**Cross-plane conductivity of a gray film between black contacts**

**Problem.** A model semiconductor buffer layer of thickness L = 200 nm lies between contacts at T_h = 301 K and T_c = 299 K. Its phonons are gray: they share one speed and one mean free path. The assumed parameters are the volumetric heat capacity C = 1.6 × 10⁶ J/(m³ K), the speed v = 1500 m/s and the mean free path Λ = 60 nm. Scattering is isotropic and conserves energy, and C, v and Λ are constant between T_c and T_h. Each contact is black: it absorbs every arriving phonon and emits an isotropic equilibrium distribution at its own temperature. Find the effective conductivity k_eff = qL/(T_h − T_c), the heat flux q and the temperature jump at each contact.

**Solution.** Let x run from the hot contact to the cold one, and let μ be the direction cosine along x. Write the energy density in dμ, relative to equilibrium at T_c, as (C/2)(φ − T_c) dμ. The steady Boltzmann equation and the heat flux are

Λμ ∂φ/∂x = T − φ, T = ½ ∫₋₁¹ φ dμ,

q = (Cv/2) ∫₋₁¹ μφ dμ.

For a linear profile T(x) with slope −g, the function φ = T(x) + Λgμ solves this equation. Its flux is

q = kg, k = CvΛ/3.

At the hot contact, black emission requires φ = T_h for all μ > 0. The linear solution depends on μ, so it is matched to the emitted flux instead:

(Cv/2) ∫₀¹ μφ dμ = (Cv/2) ∫₀¹ μT_h dμ.

This gives T(0)/2 + Λg/3 = T_h/2, and hence T_h − T(0) = 2q/(Cv). The same condition for μ < 0 at x = L gives T(L) − T_c = 2q/(Cv). Adding the two jumps to the interior drop qL/k yields

T_h − T_c = q [L/k + 4/(Cv)],

k_eff = k / [1 + (4/3)Λ/L].

**Limits.** Without scattering, φ = T_h for μ > 0 and φ = T_c for μ < 0, so q = Cv(T_h − T_c)/4. The formula has this limit as L/Λ → 0.

For thick films, note that incoming energy is either transmitted or returned. Raising the incoming φ at the hot side therefore cannot lower q, and lowering it at the cold side cannot lower q either. The linear solution with T(0) = T_h and T(L) = T_c has incoming φ ≥ T_h on the left and φ ≤ T_c on the right, so it bounds q from above. The one with T(0) = T_h − Λg and T(L) = T_c + Λg reverses both inequalities and bounds q from below. Thus the full gray problem obeys

k/(1 + 2Λ/L) ≤ k_eff ≤ k,

and k_eff → k as L/Λ → ∞. The coefficient 4/3 of the correction rests on the flux matching.

**Numbers.**

k = (1.6 × 10⁶ J/(m³ K)) (1500 m/s) (60 nm)/3 = 48 W/(m K)

L/k = 4.17 × 10⁻⁹ m² K/W

4/(Cv) = 1.67 × 10⁻⁹ m² K/W

k_eff = L/[L/k + 4/(Cv)] = 34.3 W/(m K)

q = k_eff (T_h − T_c)/L = 3.43 × 10⁸ W/m²

2q/(Cv) = 0.286 K at each contact

The interior drop is qL/k = 1.43 K. Together with the two jumps it makes up the applied 2 K. For this model layer, the bounds on k_eff are 30 W/(m K) and 48 W/(m K), and the result lies between them.

The flux-matched k_eff rises with thickness from a small fraction of k toward k itself, staying between the two bounds, which close up in thick films. All three are plotted against L for fixed C = 1.6 × 10⁶ J/(m³ K), v = 1500 m/s and Λ = 60 nm, and the vertical line marks the model layer at L = 200 nm.

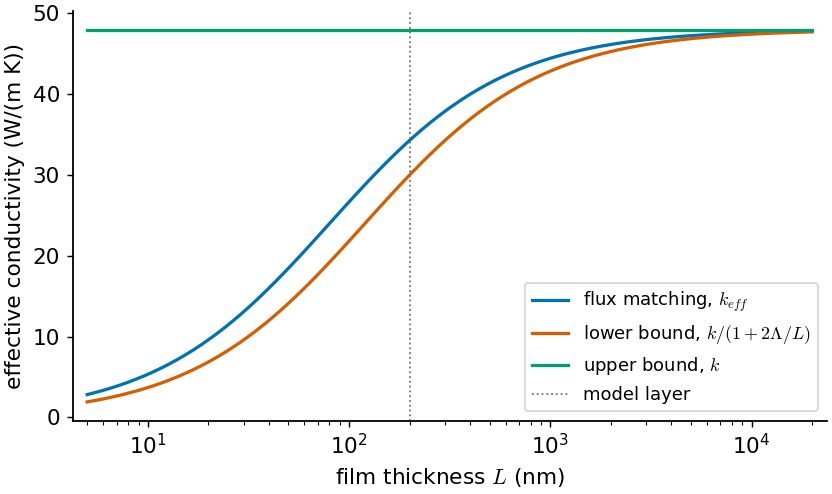

